# How the variational energy of H⁻ responds to changes

## Conventions and the question

Atomic units: $\hbar=m_e=e^2/4\pi\varepsilon_0=1$. Lengths are in bohr and energies in hartree (27.211 eV) unless another unit is named. Two nonrelativistic electrons move about a fixed point nucleus of charge $Z>0$:

$$H=-\tfrac12\left(\nabla_1^2+\nabla_2^2\right)-\frac{Z}{r_1}-\frac{Z}{r_2}+\frac{\lambda}{r_{12}} .$$

The factor $\lambda\ge0$ sets the strength of the repulsion; H⁻ has $Z=\lambda=1$. The state is a singlet S state, described by a real function of $r_1$, $r_2$, $r_{12}$ that is symmetric in the electrons.

The continuum begins at $E_{\rm th}=-Z^2/2$: one electron in the hydrogenic ground state, the other at rest far away (Hunziker–van Winter–Zhislin theorem). For a trial energy $E$ define the binding

$$D=E_{\rm th}-E .$$

By the variational principle $D$ is a lower bound on the detachment energy. So $D>0$ proves that the ion is bound, and $D\le0$ decides nothing. All responses below are those of the trial energy.

**Question.** Describe H⁻ by $\psi=e^{-k(r_1+r_2)}(1+c\,r_{12})$ with $k$ and $c$ optimised. In which direction, and by how much, do $E$ and $D$ move when

1. the function is compressed or dilated;
2. the correlation term is removed;
3. the nuclear charge is raised;
4. the repulsion is strengthened;
5. the nucleus is given the mass of the proton;
6. the nucleus is replaced by a donor in a semiconductor?

## The scaled quotient

**Coordinates.** Hylleraas coordinates are $s=r_1+r_2$, $t=r_1-r_2$, $u=r_{12}$. The triangle inequality gives $|t|\le u\le s$. Integration over the orientation of the triangle leaves

$$d^3r_1\,d^3r_2\;\to\;8\pi^2r_1r_2u\,dr_1\,dr_2\,du=\pi^2u(s^2-t^2)\,ds\,dt\,du .$$

A symmetric function is even in $t$, so take $t\ge0$ and double. The constant $2\pi^2$ cancels in the energy quotient. From here on

$$\int\;\equiv\;\int_0^\infty ds\int_0^s du\int_0^u dt .$$

**Kinetic energy.** After integration by parts its density is $\tfrac12(|\nabla_1\psi|^2+|\nabla_2\psi|^2)$. Let subscripts $s,t,u$ denote partial derivatives, and let $\hat{\mathbf u}=(\mathbf r_1-\mathbf r_2)/u$. Then

$$\nabla_1\psi=(\psi_s+\psi_t)\hat{\mathbf r}_1+\psi_u\hat{\mathbf u},\qquad \nabla_2\psi=(\psi_s-\psi_t)\hat{\mathbf r}_2-\psi_u\hat{\mathbf u}.$$

The law of cosines gives

$$\hat{\mathbf r}_1\cdot\hat{\mathbf u}=\frac{u^2+st}{u(s+t)},\qquad -\hat{\mathbf r}_2\cdot\hat{\mathbf u}=\frac{u^2-st}{u(s-t)} .$$

**Potential energy.** It equals $-4Zs/(s^2-t^2)+\lambda/u$.

Multiply each by the weight $u(s^2-t^2)$. For a function $\varphi(s,t,u)$ the kinetic integral $M$, the negative potential integral $L$ and the norm $N$ are

$$M=\int\Big[u(s^2-t^2)(\varphi_s^2+\varphi_t^2+\varphi_u^2)+2s(u^2-t^2)\varphi_s\varphi_u+2t(s^2-u^2)\varphi_t\varphi_u\Big],$$

$$L=ZA-\lambda B,\qquad A=\int4su\,\varphi^2,\qquad B=\int(s^2-t^2)\,\varphi^2,$$

$$N=\int u(s^2-t^2)\,\varphi^2 .$$

**Scaling.** Put $\psi=\varphi(ks,kt,ku)$ with $k>0$. The three integrals for $\psi$ are $M/k^4$, $L/k^5$ and $N/k^6$. The mean kinetic energy $T$ and mean potential energy $V$ therefore add to

$$E=T+V=k^2\frac MN-k\frac LN . \tag{1}$$

For $L>0$ this parabola has its minimum at

$$k=\frac{L}{2M},\qquad E=-\frac{L^2}{4MN}. \tag{2}$$

There $T=L^2/4MN$ and $V=-L^2/2MN$, so

$$T=-E,\qquad V=2E . \tag{3}$$

Optimal scaling thus enforces the virial theorem, whatever the shape $\varphi$.

## The reference state

Take $\varphi=e^{-s}(1+bu)$ with $b\ge0$. Then $\psi=e^{-ks}(1+cu)$ with $c=kb$. Every integral follows from

$$\int e^{-2s}s^lu^mt^n=\frac{(l+m+n+2)!}{2^{\,l+m+n+3}\,(n+1)(m+n+2)} .$$

The results are

$$M=\frac{8+25b+32b^2}{16},\qquad N=\frac{8+35b+48b^2}{16},$$

$$A=\frac{4+15b+18b^2}{4},\qquad B=\frac{10+32b+35b^2}{32}.$$

With a prime for $d/db$, the energy (2) is stationary when

$$\frac{2L'}{L}=\frac{M'}{M}+\frac{N'}{N}. \tag{4}$$

For $Z=\lambda=1$, clearing denominators gives a quartic whose coefficients change sign once. By Descartes' rule it has one positive root. The energy falls from $b=0$ to this root and rises beyond it. The subscript 0 marks this optimum.

| Quantity | Value |
|---|---|
| $b_0$ | 0.5975 |
| $k_0$ | 0.8257 |
| $c_0=k_0b_0$ | 0.4934 |
| $E_0$ | −0.50878 |
| $D_0=-\tfrac12-E_0$ | 0.00878 (239 meV) |
| $\langle1/r_1+1/r_2\rangle_0=k_0A/N$ | 1.391 |
| $\langle1/u\rangle_0=k_0B/N$ | 0.3731 |

Since $D_0>0$, H⁻ is bound.

**Response rule.** Let (1) depend linearly on a parameter $p$ at fixed $k$ and $b$. The energy is stationary in $k$ and $b$, so their readjustment drops out of the first derivative: $dE/dp=\partial E/\partial p$. The tangent at the reference point is the energy of the old function in the new Hamiltonian. Reoptimising cannot raise that energy, hence

$$\Delta E\le\frac{\partial E}{\partial p}\,\Delta p , \tag{5}$$

with equality to first order in $\Delta p$. The rule predicts both the response and the sign of the error in that prediction.

## 1. Wrong scale

Set $k=k_0(1+\delta)$ at fixed $b_0$, so that $c$ changes in proportion to $k$. Take $\delta$ = 0.1.

**Reasoning.** The energy (1) is a parabola in $k$ that passes through zero at $k=0$ and has its minimum $E_0$ at $k_0$. Therefore

$$E=E_0(1-\delta^2),\qquad -\frac VT=\frac{2}{1+\delta}.$$

Compression and dilation raise $E$ by the same amount, $|E_0|\delta^2$ = 138 meV. The threshold stays fixed, so $D$ falls by that amount.

**Calculation.** Inserting the new $k$ in (1) gives $T$ = 0.61562 and $V$ = −1.1193. Then $E$ = −0.50369 and $\Delta E$ = 138 meV. The ratio $-V/T$ drops from 2 to 1.82.

A scale error shows in the virial ratio at first order and in the energy at second order. The proof of binding survives while $|\delta|<\sqrt{D_0/|E_0|}$ = 0.131.

## 2. No correlation term

Set $c=0$ and reoptimise $k$.

**Reasoning.** The family shrinks, so the minimum cannot fall. It rises, because for $\lambda=1$ the slope of (2) at $b=0$ is

$$\left.\frac{dE}{db}\right|_{b=0}=-\frac{11}{32}\left(Z-\frac5{16}\right),$$

which is negative at $Z=1$.

For the size, split off the part of $\varphi$ orthogonal to $e^{-s}$. The mean of $u$ in the state $e^{-s}$ is $\bar u=35/16$, and

$$\varphi\propto e^{-s}\left[1+y(u-\bar u)\right],\qquad y=\frac{b}{1+\bar ub}.$$

The optimum has $y_0$ = 0.259. At $b=0$ the slopes in $y$ and $b$ agree. Model $E(y)$ as a parabola with this initial slope and its minimum at $y_0$. Its depth is half the magnitude of the slope times $y_0$, which predicts $\Delta E\approx$ 833 meV. This exceeds $D_0$, so the proof of binding should be lost.

**Calculation.** At $b=0$, $M=N=\tfrac12$ and $L=11/16$. Equation (2) gives $k=11/16$ and $E=-(11/16)^2$ = −0.47266. Thus $\Delta E$ = 983 meV, and the estimate is within a fifth of it. The binding becomes $D$ = −744 meV, negative as predicted.

Both states are optimally scaled, so (3) gives $\Delta T=-\Delta E$ and $\Delta V=2\Delta E$. Removing correlation lowers the kinetic energy and raises the potential energy by twice as much. Of the rise in $V$, 1540 meV is added repulsion and 427 meV is lost attraction.

## 3. Larger nuclear charge

Treat $Z$ as continuous and raise it by $\Delta Z$ = 0.02 at $\lambda=1$.

**Reasoning.** The response rule gives

$$\frac{dE}{dZ}=-\frac{k_0A}{N}=-\left\langle\frac1{r_1}+\frac1{r_2}\right\rangle_0<0 .$$

The threshold falls too, with slope $-1$, so the sign for $D$ needs a comparison. The virial relation $V=2E$ supplies it: $\langle1/r_1+1/r_2\rangle_0=2|E_0|+\langle1/u\rangle_0$. With $|E_0|=\tfrac12+D_0$,

$$\frac{dD}{dZ}=2D_0+\left\langle\frac1u\right\rangle_0>0 .$$

The ion gains more than the atom. The prediction is $\Delta E$ = −757 meV and $\Delta D$ = 213 meV. Followed downward, the same tangent reaches $D=0$ at $Z$ = 0.9775.

**Calculation.** Solving (4) at the new charge gives $b$ = 0.5746 and $k$ = 0.8467: a faster decay and a smaller correlation coefficient. Then $\Delta E$ = −768 meV, below the tangent as (5) requires, and $\Delta D$ = 218 meV.

By (2), $D>0$ means $ZA-\lambda B>Z\sqrt{2MN}$. The polynomial $A^2-2MN$ has positive coefficients, so $A>\sqrt{2MN}$ for $b\ge0$. The family therefore proves binding when

$$\frac Z\lambda>Z_c=\min_{b\ge0}\frac{B}{A-\sqrt{2MN}} . \tag{6}$$

Minimising gives $Z_c$ = 0.9769. Since binding is proved for every larger charge, $Z_c$ is an upper bound on the critical charge of the Hamiltonian with $\lambda=1$.

Condition (6) marks the charge at which the trial binding changes sign, as the plot of $D$ against $\Delta Z=Z-1$ at $\lambda=1$ shows. The reoptimised curve bends only slightly above its tangent at $Z=1$, so its zero at $Z_c$ = 0.9769 lies close to the linear estimate 0.9775. Without the correlation term the curve lies lower and crosses zero only at $Z$ = 1.067, above the charge of H⁻.

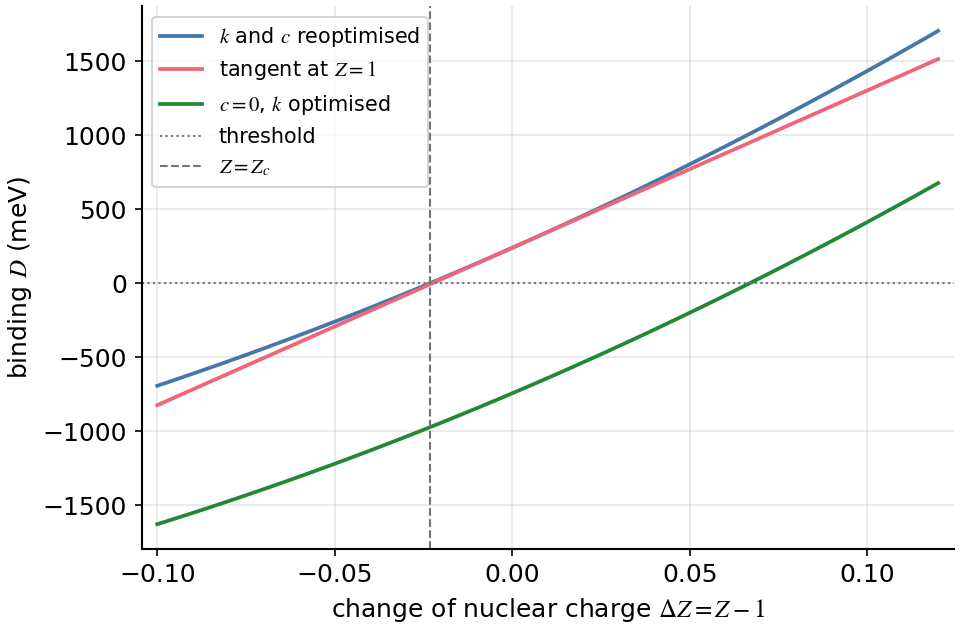

## 4. Stronger repulsion

Raise $\lambda$ by $\Delta\lambda$ = 0.02 at $Z=1$.

**Reasoning.** The threshold contains one bound electron and does not depend on $\lambda$. Hence

$$\frac{dE}{d\lambda}=\frac{k_0B}{N}=\left\langle\frac1u\right\rangle_0,\qquad \Delta D=-\Delta E .$$

The prediction is a rise of $E$ by 203 meV.

Changes 3 and 4 are linked. Multiplying $Z$ and $\lambda$ by a common factor multiplies $L$ by that factor and leaves $M$, $N$ and the root of (4) unchanged. So

$$D(Z,\lambda)=\lambda^2D(Z/\lambda,1),\qquad \frac{\partial D}{\partial Z}+\frac{\partial D}{\partial\lambda}=2D_0\quad\text{at }Z=\lambda=1 .$$

For equal steps the two first-order responses of $D$ cancel up to a remainder of 9.56 meV.

**Calculation.** Equations (4) and (2) give $b$ = 0.6217 and $k$ = 0.8213: a slower decay and a larger correlation coefficient. The energy rises by 202 meV, less than the tangent predicts, in agreement with (5). By (6) the binding of the trial function vanishes at $\lambda=1/Z_c$ = 1.024.

## 5. A moving nucleus

Give the nucleus the mass $1/\eta$, with $\eta=m_e/m_p$ = 5.45 × 10⁻⁴.

**Reasoning.** In the centre-of-mass frame the nuclear momentum is $-(\mathbf p_1+\mathbf p_2)$. With positions measured from the nucleus, $H$ gains the positive term $\tfrac12\eta(\mathbf p_1+\mathbf p_2)^2$, so $E$ rises. The threshold becomes $-1/[2(1+\eta)]$ and rises by $\eta/2$ to first order. Again the sign for $D$ needs a comparison.

In the sum of the two gradients the terms in $\varphi_u$ cancel. For the present shape $\varphi_s=-\varphi$ and $\varphi_t=0$, so

$$(\nabla_1+\nabla_2)\varphi=-\varphi\,(\hat{\mathbf r}_1+\hat{\mathbf r}_2),\qquad \tfrac12|\hat{\mathbf r}_1+\hat{\mathbf r}_2|^2=\frac{2(s^2-u^2)}{s^2-t^2}.$$

The new term scales as $k^2$. Equations (1) to (4) therefore hold with $M$ replaced by $M+\eta K$, where

$$K=\int2u(s^2-u^2)\,\varphi^2=\frac{4+15b+18b^2}{8},\qquad K-M=\frac{b(5+4b)}{16}.$$

The response rule, with $k_0^2M/N=|E_0|$, gives to first order

$$\Delta E=\eta|E_0|\frac KM,\qquad \Delta D=-\eta\left[D_0+|E_0|\frac{K-M}{M}\right].$$

Both terms in the bracket are positive for $b_0>0$, so the binding weakens. The first is the reduced-mass rescaling of $D_0$ and contributes −0.130 meV. The second comes from the cross term $\eta\,\mathbf p_1\cdot\mathbf p_2$ and contributes −0.969 meV. It is the larger one, and it vanishes for $b=0$. The predicted totals are $\Delta E$ = 8.509 meV and $\Delta D$ = −1.099 meV.

**Calculation.** Minimising $-L^2/[4(M+\eta K)N]$ over $b$ gives $\Delta E$ = 8.504 meV and $\Delta D$ = −1.098 meV.

## 6. A donor in a semiconductor

Take a model semiconductor with one isotropic parabolic band and a uniform permittivity. Assume an effective mass $m^*$ = 0.2 in units of $m_e$ and a relative permittivity $\varepsilon$ = 12. A fixed, singly charged donor holds two electrons.

**Reasoning.** The kinetic term is divided by $m^*$ and every Coulomb term by $\varepsilon$, so $M\to M/m^*$ and $L\to L/\varepsilon$. Constant factors drop out of (4), and $b_0$ is unchanged. Equation (2) gives

$$k=\frac{m^*}{\varepsilon}k_0,\qquad E=\frac{m^*}{\varepsilon^2}E_0 .$$

The threshold becomes $-m^*/2\varepsilon^2$, so $D$ carries the same factor as $E$ and keeps its sign. The state should expand by the factor $\varepsilon/m^*$ = 60, and the binding should shrink by the factor $\varepsilon^2/m^*$ = 720.

**Calculation.** Minimising (1) with the replaced integrals gives a decay length $1/k$ of 3.85 nm, against 0.0641 nm for H⁻. The model has $E$ = −19.23 meV and $E_{\rm th}$ = −18.90 meV, so $D$ = 0.332 meV. The ratio $D/|E_{\rm th}|=2D_0$ = 1.76 % is independent of both assumed parameters.

## Changes 1 to 5 compared

All entries are in meV.

| Change | $\Delta E$ predicted | $\Delta E$ calculated | $\Delta D$ predicted | $\Delta D$ calculated |
|---|---|---|---|---|
| Scale, $\delta$ = 0.1 | 138 | 138 | −138 | −138 |
| $c=0$ | 833 | 983 | −833 | −983 |
| $\Delta Z$ = 0.02 | −757 | −768 | 213 | 218 |
| $\Delta\lambda$ = 0.02 | 203 | 202 | −203 | −202 |
| Proton mass | 8.509 | 8.504 | −1.099 | −1.098 |

Against the margin $D_0$ = 239 meV, changes 1, 3, 4 and 5 leave $D$ positive. Removing the correlation term makes it negative.